# Admittance line shape of a dilute trap in a depletion region

A single trap level in a depletion region responds to a small ac voltage with a continuous spread of time constants, because the relaxation rate depends on the local occupation. For dilute traps with emission rate $e_n$ the sum over this spread is

$$C-C_{\rm hf}=\Delta C\,\frac{e_n}{\omega}\arctan\frac{\omega}{e_n},\qquad \frac{G}{\omega}=\Delta C\,\frac{e_n}{2\omega}\ln\!\left(1+\frac{\omega^2}{e_n^2}\right).$$

The peak of $G/\omega$ lies at $\omega_p=$ 1.98 $e_n$ and has the height 0.402 $\Delta C$. The derivation below also fixes $\Delta C$ and bounds the error of the closed form.

## Premises and conventions

**Geometry.** A metal contact lies at $x=0$ on an n-type semiconductor of permittivity $\varepsilon$. The shallow donors have uniform density $N$ and are fully ionised. The depletion region is $0<x<W$, and the neutral bulk begins at $x=W$. Free electrons do not count in the space charge for $x<W$ (depletion approximation). All charges, capacitances and conductances are per unit area.

**Band bending.** The conduction band edge at $x$ lies higher than in the bulk by $q\psi(x)$, with $q>0$. Hence $\psi(W)=\psi'(W)=0$ and $\psi(0)=V_d$. There is no dc bias.

**Electrons.** The electron quasi-Fermi level is flat from the bulk to every depth where traps change their charge, also during the ac cycle. With Boltzmann statistics,

$$n(x)=N\,e^{-q\psi(x)/kT}.$$

**Traps.** One level of uniform density $N_T$ exchanges electrons with the conduction band alone. The capture coefficient $c$ and the emission rate $e_n$ do not depend on position. The occupation is $f$.

**Signal.** A small voltage $v\,e^{i\omega t}$ is added to the band bending $V_d$. With $\delta Q$ the amplitude of the positive charge on the semiconductor side, the admittance is $Y=i\omega\,\delta Q/v=G+i\omega C$, so that

$$\frac{\delta Q}{v}=C-i\,\frac{G}{\omega}.$$

**Dilution.** $N_T\ll N$, and the trap response is kept to first order in $N_T/N$.

**Narrow crossing.** Let $x_1$ be the depth where $f=1/2$, and $\varphi_1=\psi(x_1)$. Both $q\varphi_1$ and $q(V_d-\varphi_1)$ are large compared with $kT$. Step 5 turns this premise into an error bound.

## Step 1: the local time constant

The rate equation of the occupation is

$$\frac{df}{dt}=c\,n\,(1-f)-e_n f.$$

In the steady state the right side vanishes, which gives

$$c\,n=e_n\frac{f}{1-f}.$$

A small change $\delta n$ at frequency $\omega$ obeys

$$i\omega\,\delta f=c\,(1-f)\,\delta n-(c\,n+e_n)\,\delta f.$$

The factor of $\delta f$ on the right is the relaxation rate. With the steady-state relation it becomes

$$\frac1\tau=c\,n+e_n=e_n\left(\frac{f}{1-f}+1\right)=\frac{e_n}{1-f}.$$

Where the traps are almost empty, $\tau$ approaches $1/e_n$. Where they are almost full, capture is fast and $\tau$ approaches zero.

The Boltzmann relation gives $\delta n=-n\,q\,\delta\psi/kT$. The driving term is therefore

$$c(1-f)\,\delta n=-c\,n(1-f)\frac{q\,\delta\psi}{kT}=-e_n f\,\frac{q\,\delta\psi}{kT}.$$

Solving for $\delta f$ and using $e_n\tau=1-f$,

$$\delta f=-\frac{f(1-f)}{1+i\omega\tau}\,\frac{q\,\delta\psi}{kT}.$$

The minus sign says that stronger band bending empties traps. Each lost electron leaves a charge $+q$, whether the trap is a donor or an acceptor, so the trap charge density changes by

$$\delta\rho_T=-qN_T\,\delta f=qN_T\,\frac{f(1-f)}{1+i\omega\tau}\,\frac{q\,\delta\psi}{kT}.$$

## Step 2: from trap charge to terminal charge

The electrostatic potential relative to the bulk is $-\psi$, so Poisson's equation reads $\psi''=\rho/\varepsilon$. Integration by parts, with $\psi$ and $\psi'$ zero at $W$, gives

$$\int_0^W x\,\psi''\,dx=\big[x\psi'\big]_0^W-\int_0^W\psi'\,dx=\psi(0).$$

Hence

$$V_d=\frac1\varepsilon\int_0^W x\,\rho\,dx,\qquad Q=\int_0^W\rho\,dx.$$

The voltage $v$ changes the trap charge and also moves the depletion edge by $\delta W$. The moving edge uncovers a sheet of charge $\delta Q_W=\rho(W)\,\delta W$ at $x=W$. To first order in $v$,

$$\varepsilon v=\int_0^W x\,\delta\rho_T\,dx+W\,\delta Q_W,\qquad \delta Q=\int_0^W\delta\rho_T\,dx+\delta Q_W.$$

Eliminating $\delta Q_W$ gives

$$\delta Q=\frac{\varepsilon}{W}\,v+\int_0^W\left(1-\frac xW\right)\delta\rho_T\,dx.$$

For $\omega\to\infty$ the occupations cannot follow, $\delta\rho_T\to0$, and the first term remains. This identifies

$$C_{\rm hf}=\frac{\varepsilon}{W}.$$

The factor $1-x/W$ is the share of a trap charge at depth $x$ that appears at the terminals. The rest is compensated by a shift of the depletion edge.

## Step 3: depth becomes occupation

The integral already contains one factor $N_T$ through $\delta\rho_T$. To first order in $N_T/N$, the other quantities in it can be taken from the junction without traps:

$$\psi=\frac{qN}{2\varepsilon}(W-x)^2,\qquad \psi'=-\frac{qN}{\varepsilon}(W-x),\qquad \delta\psi=v\left(1-\frac xW\right).$$

The last expression holds because the added charge sits at $x=W$, which makes the added field uniform in the depletion region.

Since $f/(1-f)=c\,n/e_n$, the logarithm of $f/(1-f)$ has the same slope as $\ln n$. Therefore

$$\frac{df}{dx}=f(1-f)\frac{d\ln n}{dx}=-f(1-f)\frac{q\,\psi'}{kT}.$$

This relation turns the depth integral into an occupation integral:

$$f(1-f)\frac{q\,\delta\psi}{kT}\,dx=\frac{\delta\psi}{-\psi'}\,df=\frac{\varepsilon v}{qNW}\,df.$$

The factor $W-x$ has cancelled between $\delta\psi$ and $\psi'$. Thus the trap charge in an interval $df$ has the same static response per unit $df$ at every depth:

$$\delta\rho_T\,dx=\frac{N_T}{N}\,C_{\rm hf}\,v\,\frac{df}{1+i\omega\tau}.$$

Inserting this in the result of Step 2 gives

$$\frac{\delta Q}{v}=C_{\rm hf}+C_{\rm hf}\frac{N_T}{N}\int_{f_s}^{f_b}\left(1-\frac xW\right)\frac{df}{1+i\omega(1-f)/e_n}.$$

Here $f_s$ is the occupation at the metal and $f_b$ that at the depletion edge.

## Step 4: the integral over the crossing

The narrow-crossing premise replaces $1-x/W$ by its value at $x_1$, and the limits by 0 and 1. With $\lambda=W-x_1$ and the parabolic band bending,

$$\frac{\lambda}{W}=\sqrt{\frac{\varphi_1}{V_d}},\qquad \Delta C=C_{\rm hf}\,\frac{N_T}{N}\,\frac{\lambda}{W}.$$

Set $g=1-f$ and $s=\omega/e_n$. The remaining integral is elementary:

$$\int_0^1\frac{dg}{1+isg}=\frac{\ln(1+is)}{is}.$$

On the principal branch, $\ln(1+is)=\tfrac12\ln(1+s^2)+i\arctan s$. Division by $is$ gives

$$\frac{\delta Q/v-C_{\rm hf}}{\Delta C}=\frac{\arctan s}{s}-i\,\frac{\ln(1+s^2)}{2s}.$$

Comparison with $\delta Q/v=C-iG/\omega$ yields the two formulas at the head of the page.

The same step shows the spread directly. Since $\tau=g/e_n$ and each interval $dg$ has equal weight, the time constants are distributed uniformly between 0 and $1/e_n$.

For $s\to0$, $\arctan s/s\to1$. Hence $\Delta C$ is the full capacitance step between low and high frequency.

## Step 5: error of the narrow-crossing premise

The condition $f=1/2$ means $c\,n(x_1)=e_n$. Hence $n/n(x_1)=f/(1-f)$, and the Boltzmann relation gives

$$\psi=\varphi_1+\frac{kT}{q}\ln\frac{1-f}{f}.$$

Because $1-x/W=\sqrt{\psi/V_d}$, the exact weight relative to $\lambda/W$ is

$$r(f)=\sqrt{1+\theta\ln\frac{1-f}{f}},\qquad \theta=\frac{kT}{q\varphi_1}.$$

For $y\ge-1$ we have $|\sqrt{1+y}-1|=|y|/(\sqrt{1+y}+1)\le|y|$. The factor $1/(1+isg)$ has modulus at most 1. Replacing $r$ by 1 thus changes the integral by at most

$$\theta\int_0^1\left|\ln\frac{1-f}{f}\right|df=2\theta\ln2.$$

Extending the limits to 0 and 1 adds at most $f_s+(1-f_b)$. The complex error of the closed form, in units of $\Delta C$, therefore obeys

$$|\text{error}|\le2\theta\ln2+\frac{1}{1+e^{q(V_d-\varphi_1)/kT}}+\frac{1}{1+e^{q\varphi_1/kT}}.$$

The bound holds at every frequency. It vanishes when both energies named in the narrow-crossing premise become large against $kT$, so the line shape is the exact limit of the first-order model.

## Step 6: the peak of $G/\omega$

Let $h(s)=\ln(1+s^2)/(2s)$. Its derivative is

$$h'(s)=\frac{1}{2s^2}\left[\frac{2s^2}{1+s^2}-\ln(1+s^2)\right].$$

With $y=s^2$, the bracket is $k(y)=2y/(1+y)-\ln(1+y)$, and

$$k'(y)=\frac{1-y}{(1+y)^2}.$$

The function $k$ starts at zero, rises up to $y=1$, and then falls without bound. It has one positive zero, where $h'$ changes from positive to negative. So $h$ has one maximum.

At the zero, put $L=\ln(1+s^2)$. The condition becomes $2(1-e^{-L})=L$. Writing $L=2+u$ turns it into $u\,e^{u}=-2e^{-2}$, whose solution with $L>0$ is $u=W_0(-2e^{-2})$, with $W_0$ the principal Lambert function. Hence

$$s_p=\sqrt{e^{\,2+W_0(-2e^{-2})}-1},\qquad h_p=\frac{s_p}{1+s_p^2}.$$

The second expression follows from $\ln(1+s_p^2)=2s_p^2/(1+s_p^2)$. The values are $s_p=$ 1.980 and $h_p=$ 0.4024.

A single time constant would give $G/\omega=\Delta C\,\omega\tau/(1+\omega^2\tau^2)$, with height $\Delta C/2$ at $\omega\tau=1$. Its half-height frequencies, $\omega\tau=2\pm\sqrt3$, have the ratio 13.9. For $h(s)$ the corresponding ratio is 28.7. The spread of $\tau$ makes the peak lower and broader.

$G/(\omega\,\Delta C)$ is plotted against $\omega/e_n$ for the uniform spread of time constants between 0 and $1/e_n$ and for a single time constant $\tau=1/e_n$. The spread lowers the maximum from 1/2 to 0.402 and moves it from $\omega=e_n$ to $\omega=$ 1.98 $e_n$. Above the peak, the curve for the spread falls more slowly than the one for a single time constant.

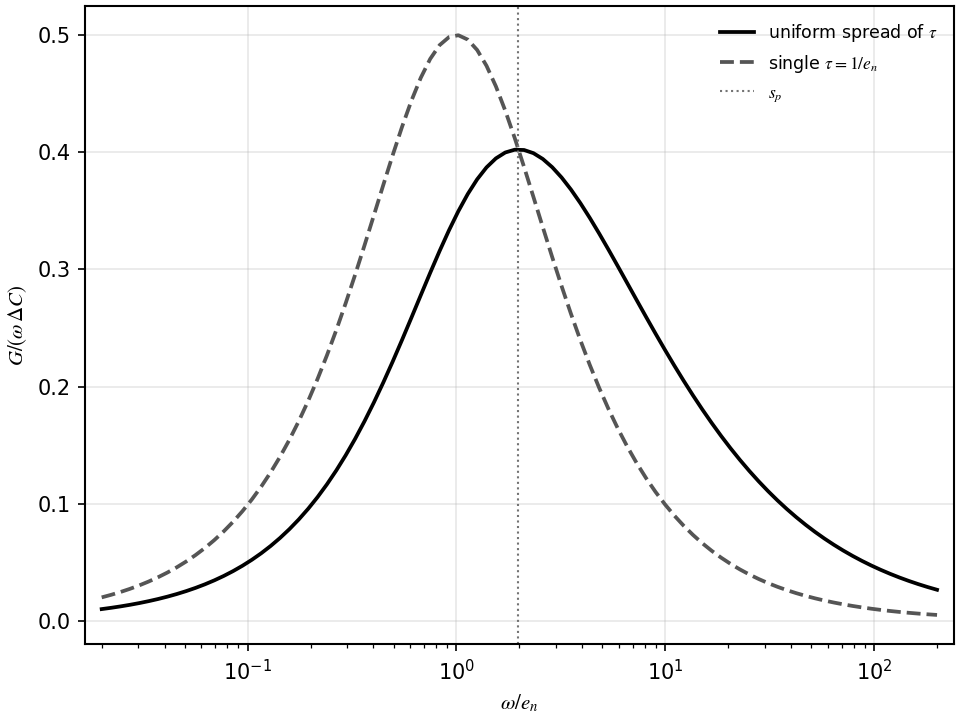

The inverse relations for reading a measured peak are

$$e_n=\frac{\omega_p}{s_p},\qquad \Delta C=\frac{(G/\omega)_p}{h_p},\qquad N_T=N\,\frac{\Delta C}{C_{\rm hf}}\,\frac W\lambda.$$

## Numerical illustration: a model E1 level in n-GaN

Consider a contact on n-type GaN at 200 K, with the field along the c axis, $N=$ 5 × 10¹⁶ cm⁻³ and $N_T=$ 5 × 10¹⁴ cm⁻³. The relative permittivity along c is 10.4 (compiled value, Ioffe Institute, for 300 K), assumed to hold at the working temperature as well.

The other parameters are assumed: a level depth $E_c-E_T=$ 0.25 eV, a capture cross section $\sigma=$ 10⁻¹⁵ cm², an effective mass $m^*=$ 0.2 $m_e$, a band bending $V_d=$ 0.9 V, and a level degeneracy factor of one. The results are those of this model.

**Emission rate.** With $c=\sigma v_{\rm th}$ and $v_{\rm th}=\sqrt{3kT/m^*}$, the steady-state relation at $f=1/2$ gives

$$e_n=\sigma v_{\rm th}n_1,\qquad n_1=N_c\,e^{-(E_c-E_T)/kT},\qquad N_c=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2}.$$

Here $n_1$ is the electron density when the Fermi level coincides with the trap level. The result is $e_n=$ 1.31 × 10⁴ s⁻¹.

**Crossing.** From $n(x_1)=n_1$ follows $\varphi_1=(kT/q)\ln(N/n_1)=$ 0.195 V. The depletion width is $W=\sqrt{2\varepsilon V_d/(qN)}=$ 144 nm, and $\lambda=$ 66.9 nm.

**Peak.** The frequency is $s_pe_n/(2\pi)=$ 4.12 kHz. The capacitance step is $\Delta C/C_{\rm hf}=$ 0.465 %, and the peak height is $(G/\omega)_p/C_{\rm hf}=$ 0.187 %.

**Check of the closed form.** The table compares it with the numerical integral of Step 3, which keeps the depth-dependent weight and the finite limits. All entries except $\omega/e_n$ are in units of $\Delta C$.

| $\omega/e_n$ | $C-C_{\rm hf}$, closed | $C-C_{\rm hf}$, integral | $G/\omega$, closed | $G/\omega$, integral |
|---|---|---|---|---|
| 0.5 | 0.927 | 0.920 | 0.223 | 0.231 |
| 1.98 | 0.557 | 0.535 | 0.402 | 0.408 |
| 5 | 0.275 | 0.253 | 0.326 | 0.322 |

At the closed-form peak the complex deviation is 0.023 $\Delta C$, below the bound of 0.12 $\Delta C$ from Step 5.

**Consequence for the evaluation.** If the closed-form peak were read with the single-time-constant rules $e_n=\omega_p$ and $\Delta C=2(G/\omega)_p$, the emission rate would come out as 2.59 × 10⁴ s⁻¹, too large by the factor 1.98. The trap density would come out as 4.02 × 10¹⁴ cm⁻³ instead of 5 × 10¹⁴ cm⁻³.